Dear colleague,

The electron gain of your p-i-n diode, and the width at which its i-layer breaks down, follow in closed form when the ionisation coefficients are constant across the layer. I derive them twice, first from the balance of steady currents and then by counting the descendants of a single electron. I then put in numbers for a model of your GaN diode, with its 0.5 µm i-layer, and set out what each route assumes.

## Conventions and the result

The i-layer occupies $0<x<W$, with the p side at $x=0$ and the n side at $x=W$. Under reverse bias the field points from n to p, so electrons drift towards $x=W$ and holes towards $x=0$. The field has a uniform magnitude $F$, and $q$ is the elementary charge.

The ionisation coefficient $\alpha$ is the mean number of electron–hole pairs that an electron creates per unit length of drift, and $\beta$ is the same quantity for a hole. I take both to be positive and to depend on the local field alone, which makes them constant in the layer. Carriers move by drift, none recombines or is trapped, and impact ionisation is the sole source of pairs inside the layer. A carrier that reaches an edge leaves for good.

Two pure numbers describe the layer:

$$k=\frac{\beta}{\alpha},\qquad a=\alpha W.$$

Electrons are injected at $x=0$, and no holes enter at $x=W$. The gain $M_n$ is the mean number of electrons that leave at $x=W$ per injected electron. The result to be proved is

$$M_n=\frac{1-k}{e^{-(1-k)a}-k}\qquad\text{for }0\le a<a_B,\tag{1}$$

$$a_B=\frac{\ln(1/k)}{1-k},\qquad W_B=\frac{a_B}{\alpha}=\frac{\ln(\alpha/\beta)}{\alpha-\beta}.\tag{2}$$

Breakdown means that $M_n$ grows without bound as $a$ approaches $a_B$ from below, and $W_B$ is the width at which this happens in a given field. The ratio $k$ may lie on either side of 1. At $k=1$ the formulas are to be read as their limits, $M_n=1/(1-a)$ and $a_B=1$.

## First route: the balance of steady currents

Let $J_n(x)$ and $J_p(x)$ be the magnitudes of the electron and hole current densities. The particle fluxes are $J_n/q$ towards larger $x$ and $J_p/q$ towards smaller $x$, so pairs are created at the rate $(\alpha J_n+\beta J_p)/q$ per unit volume. In a steady state each slice sends out as many carriers as it receives and creates. The electron current therefore grows with $x$, and the hole current grows by the same amount in the opposite direction:

$$\frac{dJ_n}{dx}=\alpha J_n+\beta J_p,\qquad -\frac{dJ_p}{dx}=\alpha J_n+\beta J_p.\tag{3}$$

Subtracting the second equation from the first shows that the total current density $J=J_n+J_p$ is independent of $x$. With an injected electron current density $J_0$, the boundary conditions are

$$J_n(0)=J_0,\qquad J_p(W)=0.$$

The second condition gives $J_n(W)=J$, so the gain is $M_n=J/J_0$.

Put $J_n=J-J_p$ into the hole equation:

$$\frac{dJ_p}{dx}-(\alpha-\beta)J_p=-\alpha J.$$

Multiplication by $e^{-(\alpha-\beta)x}$ turns the left side into the derivative of $J_pe^{-(\alpha-\beta)x}$. Integrate from $x$ to $W$, where $J_p$ vanishes. For $k\ne1$ this gives

$$J_p(x)=\alpha J\int_x^W e^{-(\alpha-\beta)(y-x)}\,dy=J\,\frac{1-e^{-(\alpha-\beta)(W-x)}}{1-k}.\tag{4}$$

The remaining boundary condition reads $J_0=J-J_p(0)$, that is,

$$J_0=J\,D(a),\qquad D(a)=1-\frac{1-e^{-(1-k)a}}{1-k}=\frac{e^{-(1-k)a}-k}{1-k}.\tag{5}$$

Since $M_n=1/D$, this is the expression in (1).

Its range follows from the requirement that $J_n$ and $J_p$, being magnitudes, are not negative. We have $D(0)=1$ and

$$D'(a)=-e^{-(1-k)a}<0,$$

so $D$ falls steadily and has at most one zero. It vanishes where $e^{-(1-k)a}=k$, which is at $a=a_B$. This value is positive on both sides of $k=1$, because $\ln(1/k)$ and $1-k$ have the same sign. There are three cases.

- For $a<a_B$, $D$ is positive, and so is $J=J_0/D$. By (4) the hole current falls from $J-J_0$ at $x=0$ to zero at $x=W$, while the electron current rises from $J_0$ to $J$. The solution is admissible, and the integration shows that it is unique.
- For $a=a_B$, equation (5) demands $J_0=0$ and leaves $J$ free. A current of any size then sustains itself without injection.
- For $a>a_B$, a positive $J_0$ would require $J_n(W)=J<0$. No admissible steady state exists.

This establishes (2). At the zero, $D'(a_B)=-k$, so the gain diverges as a simple pole:

$$M_n\simeq\frac{1}{k\,(a_B-a)}.\tag{6}$$

Here and below, $\simeq$ means that the ratio of the two sides tends to 1 in the limit concerned.

For $k=1$ the hole equation is $dJ_p/dx=-\alpha J$. Then $J_p=\alpha J(W-x)$ and $J_0=J(1-a)$, which gives $M_n=1/(1-a)$ and $a_B=1$ directly.

## Second route: counting the descendants of one electron

Now inject a single electron at $x=0$ and treat ionisation as a random event. In each element $dx$ of its path an electron creates a pair with probability $\alpha\,dx$, and a hole with probability $\beta\,dx$, independently of all earlier events. For the bookkeeping, the ionising carrier keeps its identity and travels on, and the electron and hole that it creates form a new pair.

Call the pairs made by the injected electron generation 1. The pairs made by either member of a pair of generation $r$ belong to generation $r+1$. Let $G_r$ be the mean number of pairs in generation $r$, and let $G_0=1$ stand for the injected electron. Each pair delivers one electron to the n side, so

$$M_n=\sum_{r=0}^{\infty}G_r.\tag{7}$$

The terms are not negative, and the monotone convergence theorem allows the mean to be taken term by term whether the sum is finite or infinite.

### The mean size of a generation

Consider a pair born at $x$. Its electron crosses the interval from $x$ to $W$, and its hole crosses the interval from $x$ to 0. The mean number of its daughter pairs born in $dy$ at $y$ is thus $K(x,y)\,dy$, with

$$K(x,y)=\begin{cases}\alpha,&y>x,\\ \beta,&y<x.\end{cases}$$

A pair of generation $r$ has one line of ancestry, with birthplaces $x_1,x_2,\dots,x_r$. The first birthplace has the mean density $\alpha$, and each later one contributes a factor $K$. Hence

$$G_r=\int_0^W\!\!\cdots\!\int_0^W\alpha\,K(x_1,x_2)\cdots K(x_{r-1},x_r)\,dx_1\cdots dx_r.$$

Call a step with $x_{i+1}<x_i$ a descent; it is an ionisation by a hole. A line with $d$ descents has the weight $\alpha^rk^d$. With $u_i=x_i/W$ we obtain

$$G_r=c_r\,a^r,\qquad c_r=\int_{[0,1]^r}k^{\,d(u)}\,du_1\cdots du_r,\tag{8}$$

and we set $c_0=1$.

The unit cube splits into $r!$ regions of equal volume, one for each ordering of the coordinates, and $d$ is constant in each region. So $c_r$ is the average of $k^d$ over the permutations of $r$ objects. Of the two orderings of two points, one has a descent. Of the six orderings of three points, one has no descent, four have one, and one has two. Therefore

$$c_1=1,\qquad c_2=\frac{1+k}{2},\qquad c_3=\frac{1+4k+k^2}{6}.\tag{9}$$

### Summing the generations

Let $\theta_i$ equal 1 if $u_{i+1}<u_i$, and 0 otherwise. The weight in (8) is then a product over the $r-1$ links between successive birthplaces:

$$k^{\,d(u)}=\prod_{i=1}^{r-1}\bigl[1+(k-1)\theta_i\bigr].$$

Multiply out the product. Each term selects some of the links, which carry the factor $(k-1)\theta_i$, while the other links carry the factor 1. The selected links tie consecutive points into blocks, and a point tied to neither neighbour is a block of length one. Within a block the coordinates must decrease, and between blocks there is no condition. The integral of each term therefore factorises over its blocks.

A block of $m$ points contains $m-1$ selected links. Its coordinates decrease in one of their $m!$ orderings, which occupies the volume $1/m!$. The block thus contributes

$$b_m=\frac{(k-1)^{m-1}}{m!},$$

with $b_1=1$ for every $k$. Now sort the terms by the length $m$ of their first block. The remaining $r-m$ points are divided into blocks in all possible ways, and these add up to $c_{r-m}$. Hence

$$c_r=\sum_{m=1}^{r}b_m\,c_{r-m}\qquad(r\ge1).\tag{10}$$

For $r=2$ this gives $1+(k-1)/2$, and for $r=3$ it gives $c_2+(k-1)/2+(k-1)^2/6$. Both agree with the direct count (9).

For a complex variable $z$ define

$$C(z)=\sum_{r=0}^\infty c_rz^r,\qquad B(z)=\sum_{m=1}^\infty b_mz^m=\frac{e^{(k-1)z}-1}{k-1}.$$

By (8), $c_r$ is at most $\max(1,k)^r$, so $C$ converges absolutely in a disc around the origin. In that disc, multiply (10) by $z^r$ and sum over $r\ge1$. The result is $C-1=BC$, or

$$C(z)=\frac{1}{1-B(z)}=\frac{1-k}{e^{-(1-k)z}-k}.\tag{11}$$

By (7) and (8) the gain is the series $C(a)$, so we have recovered (1) wherever that series converges.

### Where the sum converges

The Taylor series of a meromorphic function converges out to the pole nearest the origin. For $k\ne1$ the poles of (11) lie at

$$z_j=\frac{\ln(1/k)+2\pi ij}{1-k},\qquad |z_j|^2=\frac{\ln^2k+4\pi^2j^2}{(1-k)^2},$$

with $j$ any integer. The nearest is the real one, $z_0=a_B$. The sum over generations therefore converges to (1) for every $a<a_B$.

At this pole $B'(a_B)=e^{(k-1)a_B}=k$, so the singular part of $C$ is $1/[k(a_B-z)]$. Its Taylor coefficients are $1/(k\,a_B^{\,r+1})$. What remains of $C$ after its subtraction is analytic in the larger disc $|z|<|z_1|$, and so has coefficients that decay faster by a geometric factor. For large $r$, then,

$$G_r\simeq\frac{1}{k\,a_B}\left(\frac{a}{a_B}\right)^{r}.\tag{12}$$

The ratio of successive generations tends to $a/a_B=W/W_B$. Below the breakdown width the generations shrink geometrically. At that width their mean size tends to the positive constant $1/(ka_B)$, and above it they grow. The mean gain is thus infinite for all $a\ge a_B$, which establishes (2) a second time. The negative values that the expression in (1) takes beyond $a_B$ belong to the analytic continuation of the series and are not gains.

For $k=1$ every line of ancestry has the same weight, so $c_r=1$ and $G_r=a^r$. The geometric series gives $M_n=1/(1-a)$ and $a_B=1$.

## Consequences for your measurement

**Dependence on $k$.** The threshold can be written as

$$a_B=\int_0^1\frac{dt}{1-(1-k)t}.$$

The integrand decreases as $k$ grows, so stronger ionisation by holes lowers the threshold at fixed $\alpha$. For $|1-k|<1$, expansion of the integrand gives

$$a_B=1+\frac{1-k}{2}+\frac{(1-k)^2}{3}+\cdots,$$

which shows that $a_B$ tends to 1 as $k$ tends to 1 from either side. In the limit $k\to0$, equation (1) becomes $M_n=e^{a}$, which is finite at every width, and $a_B$ diverges as $\ln(1/k)$. Breakdown at a finite width therefore needs both carriers to ionise.

**Hole injection.** Reflecting the layer exchanges electrons with holes and $\alpha$ with $\beta$. The gain $M_p$ for holes injected at $x=W$ follows from (1) by the replacements $k\to1/k$ and $a\to ka$:

$$M_p=M_n\,e^{-(1-k)a},\qquad M_p-1=k\,(M_n-1).\tag{13}$$

Both gains diverge at the same width, in agreement with the symmetry of $W_B$ under the exchange of $\alpha$ and $\beta$. If you measure both at one field and they differ, (13) can be solved for the coefficients:

$$k=\frac{M_p-1}{M_n-1},\qquad \alpha W=\frac{M_n-1}{M_n-M_p}\,\ln\frac{M_n}{M_p}.$$

If they are equal, then $k=1$ and $\alpha W=1-1/M_n$.

## A model of your diode

Take $W$ = 0.5 µm and the model law

$$\alpha(F)=\alpha_0\,e^{-F_0/F},\qquad \beta(F)=k\,\alpha(F),$$

with the assumed parameters $\alpha_0$ = 1000 µm⁻¹, $F_0$ = 20 MV/cm and $k$ = 3. The numbers that follow belong to this model and are not measured properties of GaN. Let $U=FW$ be the potential drop across the i-layer. I take the depleted parts of the p and n contacts to have zero thickness, so that $U$ is the reverse bias plus the built-in voltage.

Equation (2) gives $a_B$ = 0.549, so the layer breaks down when $\alpha$ reaches 1.10 µm⁻¹ and $\beta$ reaches 3.30 µm⁻¹. Provided that $\alpha_0W>a_B$, as holds here, the condition $\alpha(F)W=a_B$ has the solution

$$F_B=\frac{F_0}{\ln(\alpha_0W/a_B)},\qquad U_B=F_BW.\tag{14}$$

The breakdown field is 2.94 MV/cm, and $U_B$ = 146.8 V. The table gives both gains below breakdown, together with the width $W_B$ that would break down in the field of each row.

| $U$ (V) | $\alpha W$ | $M_n$ | $M_p$ | $W_B$ (µm) |
|---|---|---|---|---|
| 120 | 0.120 | 1.16 | 1.47 | 2.29 |
| 135 | 0.303 | 1.72 | 3.15 | 0.905 |
| 140 | 0.395 | 2.51 | 5.54 | 0.695 |
| 145 | 0.506 | 7.97 | 21.9 | 0.543 |

As the voltage rises, $W_B$ falls towards the actual width, and breakdown occurs when the two meet.

You can follow the second route numerically at 140 V. The integrals (8) give 0.395, 0.312, 0.226, 0.163 and 0.117 pairs in the first five generations. The ratio $G_5/G_4$ is 0.7193, against the limiting ratio $a/a_B$ = 0.7195. Adding the injected electron, these five terms and the geometric tail (12) gives 2.514, while the first route gives 2.514.

Close to breakdown, (6) and $da/dU=aF_0/(FU)$ yield

$$M_n\simeq\frac{U_*}{U_B-U},\qquad U_*=\frac{U_BF_B}{k\,a_BF_0},$$

with $U_*$ = 13.1 V. A plot of $1/M_n$ against $U$ therefore meets the axis at $U_B$ with the slope $-1/U_*$.

With the same $\alpha(F)$ and $k=1$, equation (14) gives $U_B$ = 160.9 V. With an assumed $k$ = 0.1 it gives $a_B$ = 2.56 and $U_B$ = 189.6 V. At fixed $k$, differentiation of (14) gives $d\ln U_B/d\ln W=1-F_B/F_0$. This is 0.853 for your width and $k$ = 3, so the model's breakdown voltage rises less than in proportion to the width.

The inverse gain $1/M_n$ from (1) is plotted against $U$ for $k$ = 3, 1 and 0.1, with $W$ = 0.5 µm and the same $\alpha(F)$ throughout. The curves run together at low voltage and then separate, each reaching zero at its own $U_B$, which is lower the more strongly the holes ionise. Beyond $U_B$ the mean gain is infinite, and its inverse is drawn as zero.

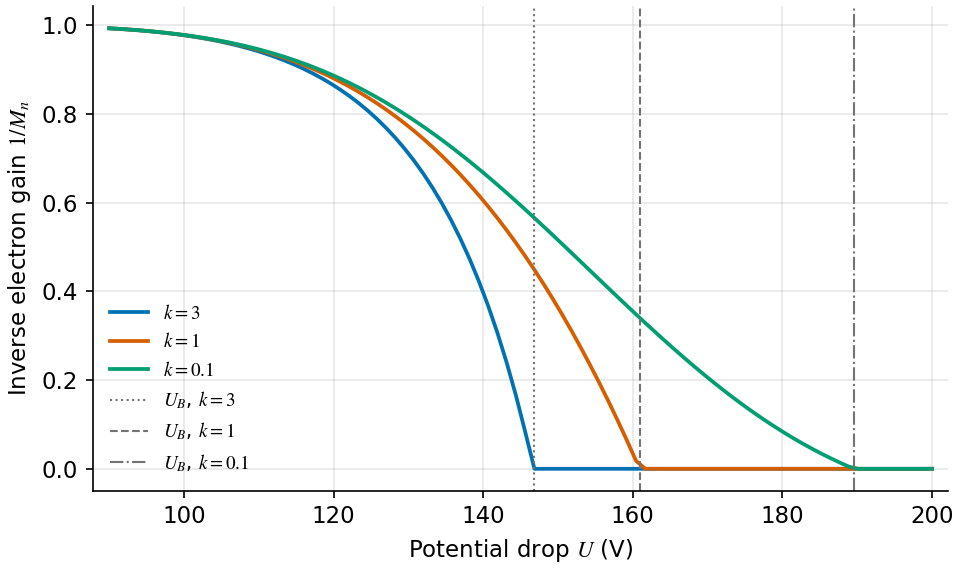

## What each route assumes

**The first route** assumes that mean currents describe the carriers, that these currents are steady, and that the local rate of pair creation is linear in them. It makes no assumption about the statistics of individual ionisations. It also assumes the two boundary conditions, one on each side of the layer. Its criterion for breakdown is the loss of a steady solution with non-negative currents. Time does not appear in (3), so this route establishes the existence and uniqueness of the steady state below $a_B$, and takes as a premise that the diode is in that state. In return it supplies the current profiles through (4).

**The second route** assumes a probability law for single carriers. What enters (8) is that the mean density of a pair's daughters is $K(x,y)$, whatever the ancestry of that pair. It assumes neither a steady state nor a finite gain, and its criterion for breakdown is the divergence of a series of non-negative terms. Below $a_B$ the mean number of pairs is finite, so each avalanche ends with probability one. To identify this mean with your ratio of currents, the route needs the further premise that avalanches started by different electrons do not affect one another. A steady stream of injected electrons then leaves multiplied by $M_n$.

**Both routes** assume drift without loss of carriers, injection of electrons alone, a field that the avalanche does not alter, and coefficients set by the local field. Their agreement is a check of the two calculations within these shared premises. Three of the premises can be put in numbers for the model.

*Uniform field.* If $k$ is constant, both derivations extend to a coefficient $\alpha(x)$ that varies with position. In the first, divide (3) by $\alpha(x)$ and use $\int_0^x\alpha\,dy$ as the coordinate. In the second, the same substitution preserves the order of the birthplaces and hence the number of descents. Equations (1) and (2) for $M_n$ and $a_B$ then hold with

$$a=\int_0^W\alpha(x)\,dx.\tag{15}$$

Let the layer contain ionised donors at an assumed density $N$ = 10¹⁶ cm⁻³, with the field along the c axis. The static dielectric constant of GaN in that direction is $\varepsilon_r$ = 10.4 at 300 K (compiled value, Ioffe Institute). By Gauss's law the field falls linearly from the p side to the n side by

$$\Delta F=\frac{qNW}{\varepsilon_r\varepsilon_0},$$

which is 0.0870 MV/cm, or 3.0 per cent of $F_B$. Expand $\alpha$ about the mean field $U/W$. The linear term averages to zero, and the quadratic term adds $\alpha''\Delta F^2/24$ to the mean of $\alpha$, where primes denote derivatives with respect to $F$. To keep $a=a_B$, the mean field must change by $-(\alpha''/\alpha')\Delta F^2/24$. The model law has $\alpha''/\alpha'=(F_0/F-2)/F$, so to second order in $\Delta F$

$$\delta U_B=-\left(\frac{F_0}{F_B}-2\right)\frac{W\,\Delta F^2}{24F_B}.$$

This lowers the breakdown voltage by 0.026 V. Solving $a=a_B$ numerically with the full integral (15) gives a lowering of 0.026 V.

*Fixed field.* Let both carriers drift at an assumed speed $v$ = 10⁷ cm/s. Their net charge density is $(J_p-J_n)/v$, whose magnitude is at most $J/v$. It therefore changes the field across the layer by at most $JW/(\varepsilon_r\varepsilon_0v)$. At $J$ = 100 A/cm² this bound is 540 V/cm, a fraction 1.8 × 10⁻⁴ of $F_B$. The bound is proportional to $J=M_nJ_0$, so at a fixed tolerance on the field the approach to the pole (6) is to be taken with the injected current reduced in proportion to $1/M_n$.

*Local coefficients.* A carrier that starts with no kinetic energy, and must draw at least the band gap $E_g$ from the field to create a pair, has to travel at least $E_g/(qF)$. With $E_g$ = 3.44 eV for GaN at 300 K (compiled value, Wing 2021), this length is 11.7 nm at the model's breakdown field, or 2.3 per cent of $W$. Both routes set it to zero. The first does so by letting all of the current at $x$ ionise with the same coefficients, wherever its carriers were born. The second does so by giving $K(x,y)$ its full value immediately on either side of the birthplace $x$.